# The hydrogen-like radial equation solved by a Laplace contour integral

## 1. Premises

A nonrelativistic electron without spin moves in the Coulomb field of a fixed point nucleus of charge $Ze$, with $Z>0$. Lengths are measured in Bohr radii $a_0$ and energies in hartrees $E_{\mathrm h}$. Write the wave function as $\psi=u(r)\,Y_{lm}(\theta,\varphi)/r$, where $Y_{lm}$ is a normalized spherical harmonic and $l=0,1,2,\dots$ The Schrödinger equation becomes

$$-\frac12u''+\left[\frac{l(l+1)}{2r^2}-\frac Zr\right]u=Eu. \tag{1}$$

We seek nonzero solutions with $E<0$ that are **regular**, meaning $u(0)=0$, and **normalizable**, meaning that $\int_0^\infty|u|^2\,dr$ is finite. Define the positive numbers $\kappa$ and $\nu$ by

$$E=-\frac{\kappa^2}{2},\qquad \nu=\frac Z\kappa .$$

## 2. Make the coefficients linear in $r$

> **Predict.** In the substitution $u=r^pf(r)$, which positive power $p$ cancels the centrifugal term?

The second derivative of $r^pf$ contains $p(p-1)r^{p-2}f$. Cancellation requires $p(p-1)=l(l+1)$, whose positive root is $p=l+1$. Then

$$u''=r^{l+1}f''+2(l+1)r^lf'+l(l+1)r^{l-1}f.$$

Insert this in (1) and multiply by $-2r^{-l}$:

$$\mathcal Df\equiv rf''+2(l+1)f'+(2Z-\kappa^2r)f=0. \tag{2}$$

> **Predict.** Suppose we find a nonzero solution $f$ that is entire, that is, a power series convergent for all $r$. Can (1) have a second, independent regular solution?

It cannot. If the series starts with $r^j$, the lowest term of $\mathcal Df$ is proportional to $j(j+2l+1)r^{j-1}$. This must vanish, so $j=0$ and $f(0)\neq0$. Near the origin, reduction of order gives the second solution

$$\tilde f(r)=f(r)\int^r\frac{ds}{s^{2l+2}f(s)^2},$$

which behaves as $r^{-2l-1}$. The corresponding $u$ behaves as $r^{-l}$ and does not vanish at the origin, even for $l=0$.

Every regular solution is therefore a multiple of $r^{l+1}f$. For each $\nu$ it suffices to construct one nonzero entire $f$ and examine it at large $r$.

## 3. Pass to the complex $t$ plane

Try the Laplace integral

$$f(r)=\frac1{2\pi i}\int_Ce^{rt}\,w(t)\,dt, \tag{3}$$

where $C$ is a path of finite length, independent of $r$, along which $w$ is analytic. Under these conditions we may differentiate under the integral sign, and $f$ is entire.

Each derivative with respect to $r$ brings down a factor $t$, so

$$\mathcal Df=\frac1{2\pi i}\int_Ce^{rt}\,\big[rP(t)+Q(t)\big]\,w\,dt,$$

$$P=t^2-\kappa^2,\qquad Q=2(l+1)t+2Z.$$

> **Predict.** How can the remaining factor $r$ be removed, and what order of differential equation will $w$ obey?

Use $re^{rt}=\partial_te^{rt}$ and integrate by parts:

$$2\pi i\,\mathcal Df=\Big[e^{rt}Pw\Big]_C+\int_Ce^{rt}\big[Qw-(Pw)'\big]\,dt.$$

The first term is the value at the end of the path minus the value at its start, and the prime on $Pw$ means $d/dt$. Thus (3) solves (2) if

$$(Pw)'=Qw\qquad\text{and}\qquad\Big[e^{rt}Pw\Big]_C=0. \tag{4}$$

The equation for $w$ is of first order because the coefficients of (2) are linear in $r$.

## 4. Find the weight $w$

> **Predict.** Divide the first condition in (4) by $Pw$. What are the residues of $Q/P$ at $t=\pm\kappa$?

They are $Q(\pm\kappa)/(\pm2\kappa)=l+1\pm\nu$. Hence

$$\frac{(Pw)'}{Pw}=\frac{l+1+\nu}{t-\kappa}+\frac{l+1-\nu}{t+\kappa}.$$

Integrating, and choosing the constant factor to be one, gives

$$Pw=(t-\kappa)^{l+1+\nu}(t+\kappa)^{l+1-\nu}.$$

Division by $P=(t-\kappa)(t+\kappa)$ leaves

$$w(t)=(t-\kappa)^{l+\nu}(t+\kappa)^{l-\nu}. \tag{5}$$

## 5. Choose the contour

> **Predict.** For noninteger $\nu$, both $t=\kappa$ and $t=-\kappa$ are branch points. Does $w$ return to its starting value along a loop around both?

It does. One counterclockwise circuit multiplies $w$ by $e^{2\pi i(l+\nu)}e^{2\pi i(l-\nu)}=e^{4\pi il}=1$. Fix the branch by writing

$$w=(t^2-\kappa^2)^l\left(\frac{t-\kappa}{t+\kappa}\right)^{\nu},$$

with the argument of the ratio between $-\pi$ and $\pi$. The ratio is real and negative on $-\kappa<t<\kappa$ and nowhere else, so $w$ is analytic outside the cut $[-\kappa,\kappa]$.

Take for $C$ a counterclockwise loop around this cut. The boundary term in (4) vanishes because $e^{rt}Pw$ is single-valued on the closed path. Equations (3) and (5) now give an entire solution of (2) for every $\nu>0$. Three cases cover all these values.

## 6. First case: $\nu$ is not an integer

> **Predict.** Which part of the contour can make $f$ grow as $r\to\infty$?

The factor $|e^{rt}|$ grows where $\operatorname{Re}t>0$, so we isolate that part. By Cauchy's theorem, shrink $C$ to three pieces:

1. the lower edge of the cut from $0$ to $\kappa$;
2. the upper edge from $\kappa$ back to $0$;
3. the circle $|t+\kappa|=\kappa$, which starts and ends at $t=0$.

The small arc around $t=\kappa$ contributes zero in the limit of vanishing radius, since $l+\nu>0$.

On the upper and lower edges the ratio has argument $+\pi$ and $-\pi$, respectively. There

$$w=e^{\pm i\pi(l+\nu)}g(t),\qquad g(t)=(\kappa-t)^{l+\nu}(\kappa+t)^{l-\nu}>0.$$

The two edges combine with the factor $\big[e^{-i\pi(l+\nu)}-e^{i\pi(l+\nu)}\big]/(2\pi i)$. Calling the circle's contribution $B(r)$, we obtain

$$f(r)=B(r)-\frac{\sin\pi(l+\nu)}{\pi}\,J(r),\qquad J(r)=\int_0^\kappa e^{rt}g(t)\,dt. \tag{6}$$

On the circle $\operatorname{Re}t\le0$, so $|B(r)|\le\kappa\max|w|$ for all $r\ge0$, with the maximum taken over the circle. The integrand of $J$ is positive, and keeping the upper half of its range gives

$$J(r)\ge e^{\kappa r/2}\int_{\kappa/2}^{\kappa}g(t)\,dt. \tag{7}$$

For noninteger $\nu$ the sine in (6) is nonzero. Then $|f|$ grows exponentially, and the regular solution is not normalizable.

## 7. Second case: $\nu$ is an integer with $\nu\le l$

> **Predict.** The sine now vanishes. Have we found a bound state?

We have not. Both exponents in (5) are nonnegative integers, so $w$ is a polynomial and the loop integral is identically zero. A different path is needed.

Take the straight segment from $-\kappa$ to $\kappa$. The exponents $l+1\pm\nu$ in $Pw$ are at least one, so the boundary term in (4) vanishes at both ends. On the segment $w=(-1)^{l+\nu}g$. Dropping a constant factor, we have the entire solution

$$f(r)=\int_{-\kappa}^{\kappa}e^{rt}g(t)\,dt\ge J(r).$$

By (7) it grows exponentially, so this case gives no bound state either.

## 8. Third case: $\nu$ is an integer $n>l$

> **Predict.** What remains of the two branch points, and which exponential will appear in $f$?

At $t=\kappa$ the weight has a zero of order $n+l$. At $t=-\kappa$ it has a pole of order $n-l$, whose residue carries the decaying factor $e^{-\kappa r}$. Set

$$N=n-l-1,\qquad a=2l+1,\qquad\text{so that}\qquad n+l=N+a.$$

The residue theorem, applied to the loop of Section 5, gives

$$f(r)=\frac1{N!}\,\frac{d^N}{dt^N}\Big[e^{rt}(t-\kappa)^{N+a}\Big]_{t=-\kappa}. \tag{8}$$

> **Predict.** Which change of variable turns the bracket into a multiple of $e^{-x}x^{N+a}$?

At fixed $r>0$, put $x=r(\kappa-t)$. Then

$$e^{rt}=e^{\kappa r}e^{-x},\qquad t-\kappa=-\frac xr,\qquad\frac{d}{dt}=-r\frac{d}{dx},$$

and the pole lies at $x=\rho\equiv2\kappa r$. The signs and the powers of $r$ combine to $(-r)^N(-1/r)^{N+a}=-r^{-a}$, because $a$ is odd. Therefore

$$f=-\frac{r^{-a}e^{\rho/2}}{N!}\,\frac{d^N}{d\rho^N}\big(e^{-\rho}\rho^{N+a}\big).$$

We define the associated Laguerre polynomial by the Rodrigues formula

$$L_N^{a}(\rho)=\frac{\rho^{-a}e^{\rho}}{N!}\,\frac{d^N}{d\rho^N}\big(e^{-\rho}\rho^{N+a}\big). \tag{9}$$

Since $\rho/r=2\kappa$, the residue is

$$f(r)=-(2\kappa)^{2l+1}\,e^{-\kappa r}\,L_{n-l-1}^{2l+1}(2\kappa r). \tag{10}$$

A polynomial times $e^{-\kappa r}$ is square-integrable, so $u=r^{l+1}f$ is both regular and normalizable.

**Result.** Under the premises of Section 1, a bound state exists if and only if $\nu$ is an integer $n>l$. Then $\kappa=Z/n$ and

$$E_n=-\frac{Z^2}{2n^2},\qquad n=l+1,\,l+2,\dots \tag{11}$$

By Section 2, the radial function for each pair $n,l$ is unique up to a constant factor.

## 9. Normalize

Write $u=A\rho^{l+1}e^{-\rho/2}L_N^a(\rho)$ with $A>0$. Since $dr=d\rho/(2\kappa)$, normalization requires $A^2K=2\kappa$, where

$$K=\int_0^\infty\rho^{a+1}e^{-\rho}\big[L_N^a(\rho)\big]^2\,d\rho.$$

> **Predict.** If one Laguerre factor is replaced by (9), how many terms of the other survive $N$ integrations by parts?

Two survive for $N\ge1$, and one for $N=0$. Each boundary term contains $e^{-\rho}$ and a positive power of $\rho$, so it vanishes at both limits, leaving

$$K=\frac{(-1)^N}{N!}\int_0^\infty e^{-\rho}\rho^{N+a}\,\frac{d^N}{d\rho^N}\big(\rho L_N^a\big)\,d\rho.$$

Leibniz's rule applied to (9) gives

$$L_N^a=\frac{(-1)^N}{N!}\Big[\rho^N-N(N+a)\rho^{N-1}+\dots\Big],$$

so the derivative in the integrand is $(-1)^N\big[(N+1)\rho-N(N+a)\big]$. With $\int_0^\infty\rho^ke^{-\rho}\,d\rho=k!$,

$$K=\frac{(N+a)!}{N!}\Big[(N+1)(N+a+1)-N(N+a)\Big]=\frac{2n\,(n+l)!}{N!},$$

because the bracket equals $2N+a+1=2n$. The normalized solution is

$$u_{nl}(r)=\sqrt{\frac{\kappa\,(n-l-1)!}{n\,(n+l)!}}\;\rho^{l+1}e^{-\rho/2}L_{n-l-1}^{2l+1}(\rho),\qquad\rho=\frac{2Zr}{n}. \tag{12}$$

## 10. Numerical illustration: hydrogen 4f

> **Predict.** For $Z=1$, $n=4$ and $l=3$, what is the order of the pole, and how many nodes does $u$ have at $r>0$?

Here $\kappa=1/4$ and $n-l=1$, so the pole is simple and (8) needs no differentiation:

$$f(r)=\frac1{2\pi i}\oint e^{rt}\,\frac{(t-\frac14)^7}{t+\frac14}\,dt=\left(-\frac12\right)^7e^{-r/4}.$$

This function has no zeros, so $u$ has no nodes at $r>0$. At a radius of 16 $a_0$ the residue equals −1.4309 × 10⁻⁴. Numerical integration around the circle $|t+\frac14|=\frac34$ at the same radius gives −1.4309 × 10⁻⁴.

With $L_0^7=1$ and $\rho=r/2$, equation (12) becomes

$$u_{4f}(r)=\frac{r^4e^{-r/4}}{\sqrt{2^9\,8!}},$$

whose prefactor is 2.20 × 10⁻⁴. The radial probability density $u_{4f}^2$ is proportional to $r^8e^{-r/2}$. It peaks where its logarithmic derivative $8/r-1/2$ vanishes, at 16 $a_0$, or 0.847 nm. The mean radius is

$$\langle r\rangle=\int_0^\infty r\,u_{4f}^2\,dr=\frac{2^{10}\,9!}{2^9\,8!},$$

which is 18 $a_0$, or 0.953 nm. By (11), the energy of the 4f state with a fixed nucleus is −0.03125 $E_{\mathrm h}$, or −0.850 eV.

The plot below shows the regular solution $u$ for $Z=1$ and $l=3$ at $\nu=4$ and at a noninteger value on either side, each scaled to agree with $u_{4f}$ as $r\to0$. Only the solution with integer $\nu$ decays at large $r$. The other two grow exponentially, and they do so with opposite signs because the sine in (6) changes sign as $\nu$ passes through the integer.

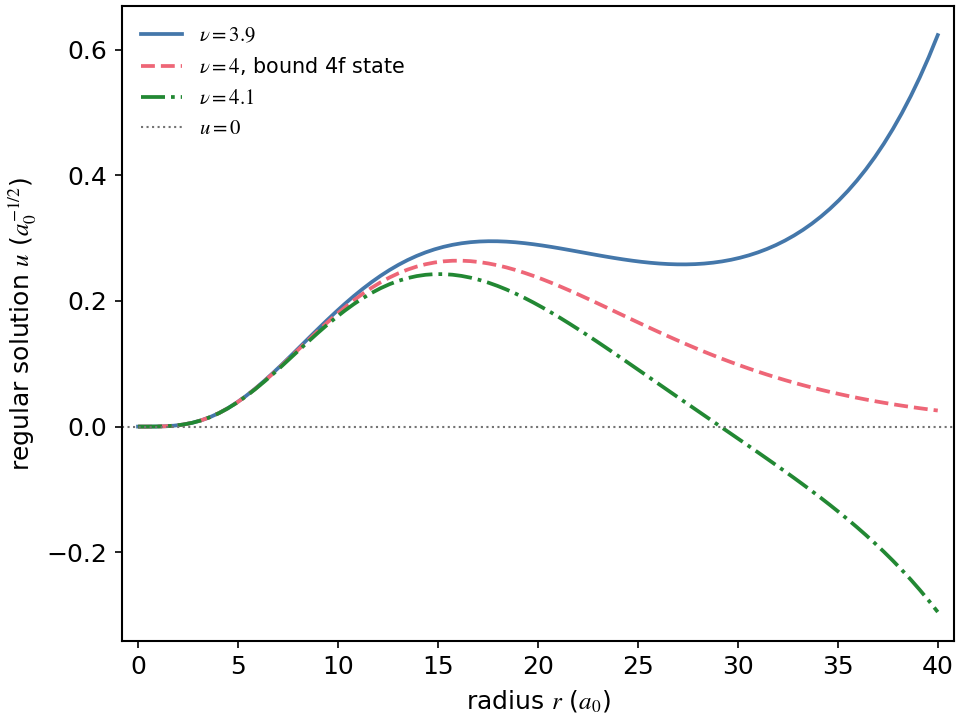

